# Squeeze time when many resist drops share one constant force

**1. On "drops between rigid flat plates".** A template presses $N$ equal resist drops against a substrate. The case has $N=$ 400 drops of volume $V=$ 1 nL on a square grid of pitch 0.6 mm, a starting gap $h_0=$ 20 µm and a final gap $h_f=$ 5 µm, which is the base layer of a micro-optics replica. The relief of the optics is left out, so both plates are flat. The total pressing force is $F=$ 4 N, and the viscosity is an assumed $\mu=$ 2 Pa s. The times and speeds below therefore belong to this model resist.

**2. On the signs and the premises.** The gap is $h(t)$, and $w=-dh/dt$ is the closing speed, positive while the gap shrinks. Pressure is counted from ambient. $F$ is the net downward force on the template, its weight included. The letter $f$ stands for the force that one drop carries. The premises are:

- The resist is Newtonian and incompressible, and it does not slip on the plates.
- The gap is thin compared with the drop radius $R$, and the inertia of liquid and template is neglected.
- Capillarity is neglected, so the pressure at the drop edge is ambient.
- A guide keeps the plates parallel, and each drop is a round disc that touches both plates from $h_0$ on.

## The attempt that goes wrong

**3. WRONG ATTEMPT. Its answer is false.**

> One drop resists closing with the force
> $$f=\frac{3\mu V^2}{2\pi h^5}\,w .$$
> The press applies the force $F$, so $f=F$. Then
> $$w=\frac{2\pi F h^5}{3\mu V^2},$$
> and integration from $h_0$ down to $h_f$ gives
> $$t_{\text{wrong}}=\frac{3\mu V^2}{8\pi F}\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right).$$
> All drops are equal and close together, so this is also the time for the array: 0.0951 ms.

**4. The symptom: the energy account does not close.** A drop that carries the force $f$ while the plate descends at speed $w$ takes up the power $fw$. With $f=F$ in each drop, one drop takes up

$$\int F\,w\,dt=F\,(h_0-h_f)$$

over the whole stroke. The $N$ drops together take up $N F(h_0-h_f)$, which is 0.0240 J. The press supplies $F(h_0-h_f)$, which is 6.00 × 10⁻⁵ J. The attempt thus spends $N$ times the energy that it has. A second sign lies in the formula: $N$ is absent from it, so adding drops would leave the squeeze time unchanged although each added drop resists the motion.

**5. The faulty line.** It is "$f=F$". The force law of the single drop is sound, and so is the integration. But the force in that law is the force on one drop, whereas $F$ acts on the template. With template inertia neglected, the forces on the template balance:

$$F=\sum_{i=1}^{N} f_i .$$

For $N=1$ this reduces to $f=F$. For $N$ equal drops it gives $f=F/N$, as comment 10 shows.

## The mended derivation

**6. On "the liquid is pushed outwards".** Take a cylinder of radius $r<R$ about the drop axis. The descending plate removes the volume $\pi r^2 w$ per unit time from it, and the same volume must leave through its side, of area $2\pi r h$. The mean radial speed over the gap is therefore

$$\bar u(r)=\frac{\pi r^2 w}{2\pi r h}=\frac{r\,w}{2h}.$$

The edge moves consistently with this. Volume conservation $\pi R^2h=V$ gives $R=\sqrt{V/(\pi h)}$, hence $dR/dt=Rw/(2h)$, which is $\bar u(R)$. The spreading of the drop needs no separate law.

**7. On "the pressure is parabolic".** In a thin gap the pressure does not vary across the gap, and the radial force balance is

$$\mu\,\frac{\partial^2u}{\partial z^2}=\frac{dp}{dr},\qquad u(0)=u(h)=0 .$$

Its solution is a parabola in $z$. Scaled to the mean speed $\bar u$ it reads

$$u=\frac{6\bar u\,z(h-z)}{h^2}=\frac{3r\,w\,z(h-z)}{h^3}.$$

Two derivatives in $z$ give the pressure gradient, and the condition $p(R)=0$ fixes the constant:

$$\frac{dp}{dr}=-\frac{6\mu r\,w}{h^3},\qquad p(r)=\frac{3\mu w}{h^3}\,(R^2-r^2).$$

**8. On the force of one drop.** The pressure is integrated over the disc:

$$f=\int_0^R p\,2\pi r\,dr=\frac{3\pi\mu R^4}{2h^3}\,w .$$

In this line $R$ is the radius at the present moment. It grows during the squeeze, so it must be eliminated before the integration over time. With $R^4=V^2/(\pi^2h^2)$,

$$f=\frac{3\mu V^2}{2\pi h^5}\,w .$$

The power $h^{-3}$ comes from the resistance of the gap, and the further $h^{-2}$ from the spreading of the drop. Holding $R$ fixed would lose the second factor.

**9. On the power taken up by a drop.** The symptom in comment 4 used the power $fw$. The velocity profile confirms it. The viscous dissipation in one drop is

$$\int_0^R\!\!\int_0^h \mu\left(\frac{\partial u}{\partial z}\right)^2 2\pi r\,dz\,dr=\frac{3\pi\mu R^4}{2h^3}\,w^2=f\,w .$$

All the work done on the drop becomes heat, as it must when inertia and surface energy are left out.

**10. On "the drops share the force".** Parallel rigid plates impose the same $h$ and the same $w$ on all drops. For volumes $V_i$ the sum of the single-drop forces is

$$F=\frac{3\mu w}{2\pi h^5}\sum_i V_i^2,\qquad \frac{f_i}{F}=\frac{V_i^2}{\sum_j V_j^2}.$$

The shares go with the square of the volume: a drop of twice the volume carries four times the force. For equal drops the share is $f=F/N$. Here that is 0.0100 N per drop.

**11. On the integration.** With $f=F/N$ the closing speed is

$$w=-\frac{dh}{dt}=\frac{2\pi F h^5}{3\mu N V^2}.$$

Separating the variables gives

$$t=\frac{3\mu N V^2}{2\pi F}\int_{h_f}^{h_0}\frac{dh}{h^5},$$

and, since the integral is $\tfrac14\left(h_f^{-4}-h_0^{-4}\right)$,

$$\boxed{\,t=\frac{3\mu N V^2}{8\pi F}\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right)}$$

With $N=1$ this is the squeeze time of a single drop under the force $F$. Equivalently, the single-drop formula holds for each member of the array once its force is read as $F/N$.

**12. On "the drops stay separate".** The derivation gives each drop its own free edge at ambient pressure. The discs must therefore not touch before the end. Their final radius is

$$R_f=\sqrt{\frac{V}{\pi h_f}},$$

here 252 µm. The final diameter, 505 µm, is smaller than the pitch, so the discs remain separate and the replica has one round base layer per drop. The thin-gap premise is most strained at the start, because $h/R=h^{3/2}\sqrt{\pi/V}$ falls as the gap closes. At $h_0$ this ratio is 0.159.

## The size of the error

**13. On the time.** The two results differ by a factor that contains neither viscosity nor volume nor gap:

$$\frac{t}{t_{\text{wrong}}}=N .$$

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Force on one drop (N) | 4 | 0.0100 |
| Squeeze time (ms) | 0.0951 | 38.0 |
| Closing speed at $h_f$ (mm/s) | 13.1 | 0.0327 |

The wrong time is too short by a factor of 400. To reach $h_f$ within it, the press would need the force $NF$, which is 1600 N.

**14. On the layer that the wrong time leaves.** Suppose the resist is cured at $t_{\text{wrong}}$. The gap $h_*$ reached by then follows when the mended time from $h_0$ to $h_*$ is set equal to $t_{\text{wrong}}$:

$$N\left(\frac{1}{h_*^4}-\frac{1}{h_0^4}\right)=\frac{1}{h_f^4}-\frac{1}{h_0^4},$$

$$h_*=h_0\left[1+\frac{1}{N}\left(\frac{h_0^4}{h_f^4}-1\right)\right]^{-1/4}.$$

The base layer would be 17.7 µm thick instead of 5 µm. The assumed viscosity cancels from this thickness. The error in thickness is a smaller factor than the error in time: the layer cannot be thicker than $h_0$, and $h_0/h_f$ is smaller than $N$.

How far has the template really come when the wrong time is up? The plot shows the time needed to reach a gap $h$ from $h_0=$ 20 µm by the wrong and the mended result, with $N=$ 400, $V=$ 1 nL, $F=$ 4 N and $\mu=$ 2 Pa s held fixed. On the logarithmic time axis the two curves keep the same vertical distance, the factor $N$, and the level $t_{\text{wrong}}$ meets the wrong curve at $h_f$ but the mended one already at $h_*=$ 17.7 µm.

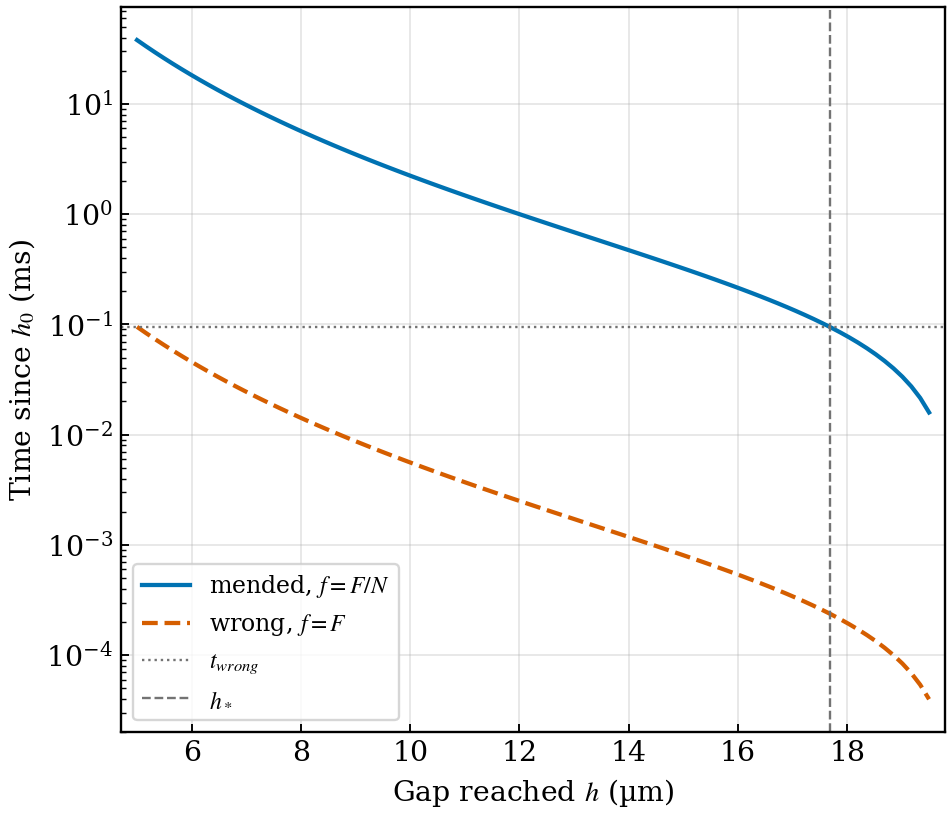

**15. On the starting gap.** Letting $h_0\to\infty$ in the boxed formula gives an upper bound on the time. The actual time falls short of this bound by the fraction $(h_f/h_0)^4$, here 0.391 percent. An uncertain starting gap above $h_0$ can therefore change the result by no more than this fraction of the bound, whereas the wrong force changes it by the factor $N$.

**16. On "more drops are faster".** Two different comparisons hide in this phrase.

- *More drops of the same volume.* At fixed $V$, $F$, $h_0$ and $h_f$ the time grows as $N$, since each drop adds resistance.
- *The same liquid in more drops.* Let the total volume $V_t$ be fixed, so that $V=V_t/N$. Then
$$t=\frac{3\mu V_t^2}{8\pi F N}\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right),$$
and the time falls as $1/N$, as long as the discs stay separate.

The wrong attempt fails in both comparisons. In the first it predicts no change, and in the second it predicts a fall as $1/N^2$. Writing the force balance $F=\sum_i f_i$ before the single-drop law is inserted settles both.